# Green's function for arbitrary two-dimensional channel doping

## Setting and result

**Geometry.** Depth $x$ runs from the silicon surface, $x=0$, to the lower edge of the depleted region, $x=d$. Lateral position $y$ runs from the source wall, $y=0$, to the drain wall, $y=L$. Nothing varies along the channel width.

**Equation.** In the rectangle, with constant permittivity $\varepsilon$ and known charge density $\rho(x,y)$,

$$\frac{\partial^2\psi}{\partial x^2}+\frac{\partial^2\psi}{\partial y^2}=-\frac{\rho(x,y)}{\varepsilon}. \tag{1}$$

For fully depleted acceptor doping $N(x,y)$ the charge density is $\rho=-qN$, with $q>0$ the elementary charge.

**Walls.** The potential is given on all four sides:

- surface $\psi(0,y)=V_0(y)$ and bottom $\psi(d,y)=V_d(y)$;
- source $\psi(x,0)=V_S(x)$ and drain $\psi(x,L)=V_D(x)$.

**Smoothness.** $\rho$ is continuously differentiable up to the walls. The wall potentials are smooth on each side and continuous at the corners.

**Convention.** $G$ is the potential of a unit line source with grounded walls:

$$-\nabla^2G=\delta(x-x')\,\delta(y-y'),\qquad G=0\ \text{on the walls}. \tag{2}$$

Write $k_n=n\pi/L$ for $n=1,2,\dots$, and let $x_<$ and $x_>$ be the smaller and the larger of $x,x'$.

**Result.**

$$G=\frac{2}{L}\sum_{n=1}^{\infty}\sin k_ny\,\sin k_ny'\;g_n(x,x'),\qquad g_n=\frac{\sinh k_nx_<\,\sinh k_n(d-x_>)}{k_n\sinh k_nd}. \tag{3}$$

$$\begin{aligned}\psi(x,y)={}&\frac1\varepsilon\int_0^d\!\!\int_0^L G\,\rho(x',y')\,dy'dx'\\&+\int_0^L\Big[V_0\,\partial_{x'}G\big|_{x'=0}-V_d\,\partial_{x'}G\big|_{x'=d}\Big]dy'\\&+\int_0^d\Big[V_S\,\partial_{y'}G\big|_{y'=0}-V_D\,\partial_{y'}G\big|_{y'=L}\Big]dx'.\end{aligned} \tag{4}$$

**Depth rule.** Expand the charge as $\rho=\sum_n\rho_n(x)\sin k_ny$. With the wall potentials held fixed, harmonic $n$ adds to the surface field $F=-\partial_x\psi|_{x=0}$ the amplitude

$$F_n=-\frac1\varepsilon\int_0^d w_n(x')\rho_n(x')\,dx',\qquad w_n=\frac{\sinh k_n(d-x')}{\sinh k_nd}\le e^{-k_nx'}. \tag{5}$$

The decay length of the bound is $1/k_n=L/(n\pi)$.

## Route A: sine transform and an ordinary differential equation

**A1. Project on the lateral sines.** Define

$$B_n(x)=\frac2L\int_0^L\psi(x,y)\sin k_ny\,dy .$$

Integrate $\partial_y^2\psi$ by parts twice. The first boundary term vanishes because $\sin k_ny=0$ at both ends. The second keeps the wall potentials, since $\cos k_nL=(-1)^n$:

$$\frac2L\int_0^L\partial_y^2\psi\,\sin k_ny\,dy=-k_n^2B_n+\frac{2k_n}{L}\big[V_S-(-1)^nV_D\big].$$

Equation (1) becomes, for each $n$,

$$B_n''-k_n^2B_n=-f_n,\qquad f_n=\frac{\rho_n}{\varepsilon}+\frac{2k_n}{L}\big[V_S-(-1)^nV_D\big]. \tag{6}$$

The source and drain potentials thus enter as an added charge harmonic. The end values $B_n(0)=t_n$ and $B_n(d)=b_n$ are the sine coefficients of $V_0$ and $V_d$.

**A2. Response to a unit sheet.** Solve $g''-k_n^2g=-\delta(x-x')$ with $g=0$ at $x=0$ and $x=d$.

- For $x<x'$ the solution that vanishes at $0$ is proportional to $\sinh k_nx$.
- For $x>x'$ the solution that vanishes at $d$ is proportional to $\sinh k_n(d-x)$.
- Continuity at $x'$ gives $g=C\sinh k_nx_<\,\sinh k_n(d-x_>)$.

Integrating across $x'$ requires a slope jump of $-1$:

$$-Ck_n\big[\sinh k_nx'\cosh k_n(d-x')+\cosh k_nx'\sinh k_n(d-x')\big]=-Ck_n\sinh k_nd=-1 .$$

Hence $C=1/(k_n\sinh k_nd)$, and $g$ is the $g_n$ of (3).

**A3. Solve for the harmonic.** Superpose the sheets and add the homogeneous solution that carries the end values:

$$B_n(x)=t_n\frac{\sinh k_n(d-x)}{\sinh k_nd}+b_n\frac{\sinh k_nx}{\sinh k_nd}+\int_0^dg_n(x,x')f_n(x')\,dx'. \tag{7}$$

The solution is unique: a difference of two solutions obeys $B''=k_n^2B$ with zero end values, so it vanishes.

**A4. Return to $y$.** For $0<y<L$, $\psi=\sum_nB_n\sin k_ny$. Insert $\rho_n=(2/L)\int_0^L\rho\sin k_ny'\,dy'$. The charge part is

$$\frac1\varepsilon\int_0^d\!\!\int_0^L\Big[\frac2L\sum_n\sin k_ny\sin k_ny'\,g_n(x,x')\Big]\rho\,dy'dx',$$

and the bracket is $G$ of (3).

Sum and integral may be exchanged. Writing the hyperbolic sines as exponentials gives

$$g_n=\frac{e^{-k_n|x-x'|}}{2k_n}\,\frac{(1-e^{-2k_nx_<})(1-e^{-2k_n(d-x_>)})}{1-e^{-2k_nd}}\le\frac{e^{-k_n|x-x'|}}{2k_n},$$

because $d-x_>\le d$. The absolute values of the terms of $G$ therefore sum to at most $-\pi^{-1}\ln(1-e^{-\pi|x-x'|/L})$, which is integrable.

**A5. Wall terms.** From (3),

$$\partial_{x'}g_n\big|_{x'=0}=\frac{\sinh k_n(d-x)}{\sinh k_nd},\qquad -\partial_{x'}g_n\big|_{x'=d}=\frac{\sinh k_nx}{\sinh k_nd}.$$

These are the factors of $t_n$ and $b_n$ in (7). Likewise $\partial_{y'}\sin k_ny'$ equals $k_n$ at $y'=0$ and $(-1)^nk_n$ at $y'=L$, which reproduces the wall part of $f_n$. This gives (4), with the side-wall terms read as series summed after integration over $x'$. Each sine vanishes at $y=0$ and $y=L$, so the source and drain values are reached as limits from inside.

**A6. Depth rule.** Differentiate the charge part of (7) at $x=0$, where $x_<=x$:

$$\partial_xg_n\big|_{x=0}=\frac{\sinh k_n(d-x')}{\sinh k_nd}=w_n(x').$$

With $F=-\partial_x\psi$ this is the integral in (5). The bound follows from

$$w_n=e^{-k_nx'}\,\frac{1-e^{-2k_n(d-x')}}{1-e^{-2k_nd}}\le e^{-k_nx'} .$$

## Route B: conformal map, images and Green's identity

**B1. Infinite strip.** Remove the walls at $x=0$ and $x=d$ and keep those at $y=0$ and $y=L$. With $z=x+iy$, the map $\zeta=e^{\pi z/L}$ takes the strip one-to-one onto the upper half plane. There a source at $\zeta_0$ and an opposite image at $\bar\zeta_0$ give

$$G_H=\frac1{2\pi}\ln\frac{|\zeta-\bar\zeta_0|}{|\zeta-\zeta_0|},$$

which vanishes on the real axis.

An analytic map keeps harmonic functions harmonic. Near the source $\zeta-\zeta_0$ is proportional to $z-z_0$, so the singular part stays $-(2\pi)^{-1}\ln|z-z_0|$, the potential of a unit source. Set $u=x-x'$ and use

$$|\zeta-\zeta_0|^2=2e^{\pi(x+x')/L}\Big[\cosh\frac{\pi u}L-\cos\frac{\pi(y-y')}L\Big].$$

The same holds for $\bar\zeta_0$ with $y+y'$ in place of $y-y'$. The strip function is

$$G_S(u;y,y')=\frac1{4\pi}\ln\frac{\cosh(\pi u/L)-\cos(\pi(y+y')/L)}{\cosh(\pi u/L)-\cos(\pi(y-y')/L)}. \tag{8}$$

**B2. Expand the logarithm.** Let $s=e^{-\pi|u|/L}<1$. Then $\cosh(\pi u/L)-\cos\theta=(1-2s\cos\theta+s^2)/(2s)$, and

$$\ln(1-2s\cos\theta+s^2)=-2\sum_{n=1}^\infty\frac{s^n\cos n\theta}{n}.$$

The factors $1/(2s)$ cancel in the ratio. The difference of the two cosines is $2\sin k_ny\sin k_ny'$, so

$$G_S=\frac2L\sum_n\sin k_ny\,\sin k_ny'\,\frac{e^{-k_n|u|}}{2k_n}. \tag{9}$$

**B3. Restore surface and bottom.** Put sources $+1$ at $x'+2jd$ and $-1$ at $-x'+2jd$ for every integer $j$. Reflection in $x=0$ or in $x=d$ exchanges the two sets, so the total potential vanishes on both planes. Inside the rectangle lies the original source and no image. By (9) the potential of a distant image falls at least as fast as $e^{-\pi|u|/L}$ up to a constant factor, so the sum over $j$ converges.

For $x\ne x'$ the double sum over $j$ and $n$ converges absolutely and may be reordered. For $0\le\sigma\le2d$, two geometric series give

$$\sum_{j=-\infty}^{\infty}e^{-k|\sigma-2jd|}=\frac{e^{-k\sigma}+e^{k(\sigma-2d)}}{1-e^{-2kd}}=\frac{\cosh k(d-\sigma)}{\sinh kd}.$$

Use $\sigma=x_>-x_<$ for the positive set and $\sigma=x_>+x_<$ for the negative set. Their difference is

$$\frac{\cosh k(d-x_>+x_<)-\cosh k(d-x_>-x_<)}{\sinh kd}=\frac{2\sinh kx_<\,\sinh k(d-x_>)}{\sinh kd}.$$

Multiplied by $1/(2k_n)$ from (9), this is $g_n$, and (3) follows.

**B4. Potential from Green's second identity.** $G$ is symmetric in the two points. Apply the identity in the primed variables, with outward normal $\nu'$:

$$\iint(\psi\nabla'^2G-G\nabla'^2\psi)\,dx'dy'=\oint(\psi\,\partial_{\nu'}G-G\,\partial_{\nu'}\psi)\,ds'.$$

The left side is $-\psi(x,y)+\varepsilon^{-1}\iint G\rho\,dx'dy'$. On the right $G=0$ removes the second term. Hence

$$\psi=\frac1\varepsilon\iint G\rho\,dx'dy'-\oint\psi\,\partial_{\nu'}G\,ds'.$$

The outward derivative is $-\partial_{x'}$ at the surface, $+\partial_{x'}$ at the bottom, $-\partial_{y'}$ at the source and $+\partial_{y'}$ at the drain. These signs give (4).

**B5. Depth rule from the images.** Take the slope at $x=0$ of the image potentials of harmonic $n$. A source and its mirror partner contribute equally, so

$$w_n(x')=e^{-k_nx'}+\sum_{j=1}^\infty\Big[e^{-k_n(2jd+x')}-e^{-k_n(2jd-x')}\Big].$$

No bracket is positive, so $w_n\le e^{-k_nx'}$. Summing the geometric series gives the ratio of hyperbolic sines in (5). The leading term is the response without a bottom wall, and the brackets are the screening by that wall.

## What each route assumes

**Both routes:** a rectangle, prescribed wall potentials, constant $\varepsilon$, and a charge density that does not depend on $\psi$. Equation (5) also holds the surface potential fixed while the doping changes.

**Route A:**

- completeness of the sines on $0<y<L$ and convergence of the sine series of $\psi$ at each depth;
- separation of the equation in $x$ and $y$.

It uses no mirror symmetry. If $\varepsilon$ depended on $x$ alone, step A1 would give $(\varepsilon B_n')'-k_n^2\varepsilon B_n=-\varepsilon f_n$, and the rest would need the solutions of that equation.

**Route B:**

- a two-dimensional Laplace operator with constant $\varepsilon$, for the conformal map and the reflections;
- parallel plane walls, so that reflections map the image set onto itself;
- enough regularity of $\psi$ at the walls for Green's identity.

It does not assume in advance that $\psi$ has a sine expansion.

## Laterally graded channel

Take doping that is uniform in depth and linear between source and drain:

$$N(y)=N_S+(N_D-N_S)\frac yL,\qquad N_n=\frac{2}{n\pi}\big[N_S-(-1)^nN_D\big].$$

Odd harmonics carry the sum $N_S+N_D$ and even harmonics the difference $N_S-N_D$. A uniform channel of the same mean doping has the same odd harmonics and no even ones. The grading therefore starts at $n=2$, with decay length $L/(2\pi)$.

**Surface field.** Integrating the weight gives

$$a_n=\int_0^dw_n\,dx'=\frac{\tanh(k_nd/2)}{k_n},\qquad F_n=\frac{qN_na_n}{\varepsilon}.$$

Since $\tanh v<1$ and $\tanh v<v$ for $v>0$, the effective depth $a_n$ is below both $L/(n\pi)$ and $d/2$. The share of $F_n$ that comes from the lower half of the depleted region is

$$\frac{\cosh(k_nd/2)-1}{\cosh k_nd-1}=\frac1{4\cosh^2(k_nd/4)},$$

which falls as $n$ rises.

**Model values.** The assumed parameters are $L=$ 50 nm, $d=$ 30 nm, $N_S=$ 1.5 × 10¹⁸ cm⁻³ and $N_D=$ 5 × 10¹⁷ cm⁻³. The relative permittivity of silicon is 11.7 at 300 K (compiled value, Ioffe Institute).

How far below the surface does each charge harmonic still act on the surface field? The weights $w_n$ of (5) for $n=1$ to 4 and the bound $e^{-k_1x'}$ are plotted against the relative depth $x'/d$, with $L=$ 50 nm and $d=$ 30 nm held fixed. Every weight falls from 1 at the surface to 0 at the bottom wall, faster for higher $n$, and $w_1$ drops clearly below its bound as the bottom wall screens the deeper charge.

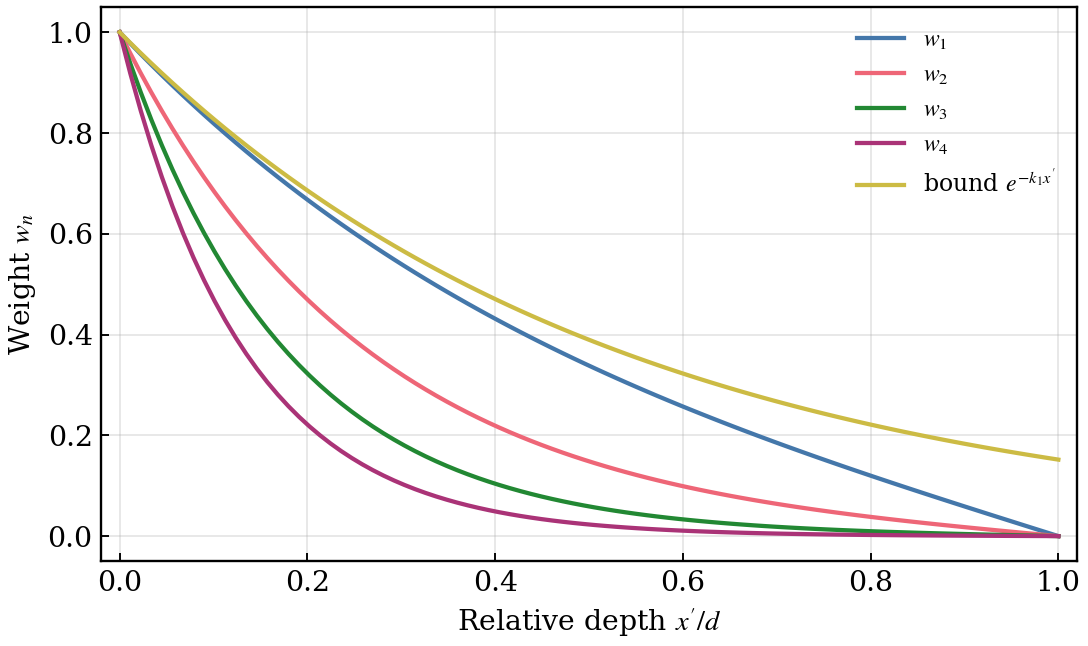

| $n$ | $N_n$ (cm⁻³) | $L/(n\pi)$ (nm) | $a_n$ (nm) | $F_n$ (MV/m) | lower-half share (%) |
|---|---|---|---|---|---|
| 1 | 1.27 × 10¹⁸ | 15.9 | 11.7 | 23.1 | 20.2 |
| 2 | 3.18 × 10¹⁷ | 7.96 | 7.60 | 3.74 | 11.4 |
| 3 | 4.24 × 10¹⁷ | 5.31 | 5.27 | 3.46 | 5.27 |
| 4 | 1.59 × 10¹⁷ | 3.98 | 3.97 | 0.978 | 2.20 |

**Potential change due to grading.** Compare the graded channel with the uniform one of equal mean doping, with the same walls. The wall terms of (4) cancel. For depth-uniform charge,

$$\int_0^dg_n\,dx'=\frac1{k_n^2}\left[1-\frac{\cosh k_n(x-d/2)}{\cosh(k_nd/2)}\right].$$

With $n=2m$ the difference is

$$\Delta\psi=-\frac{q(N_S-N_D)L^2}{4\pi^3\varepsilon}\sum_{m=1}^\infty\frac{\sin(2\pi my/L)}{m^3}\left[1-\frac{\cosh(2\pi m(x-d/2)/L)}{\cosh(\pi md/L)}\right].$$

At $x=d/2$, $y=L/4$ the model gives $\Delta\psi=$ −21.0 mV, of which the $n=2$ term supplies −21.9 mV. At $y=3L/4$ every sine changes sign, so $\Delta\psi$ has the same size and the opposite sign. Heavier doping at the source end lowers the potential there and raises it at the drain end, relative to the uniform channel.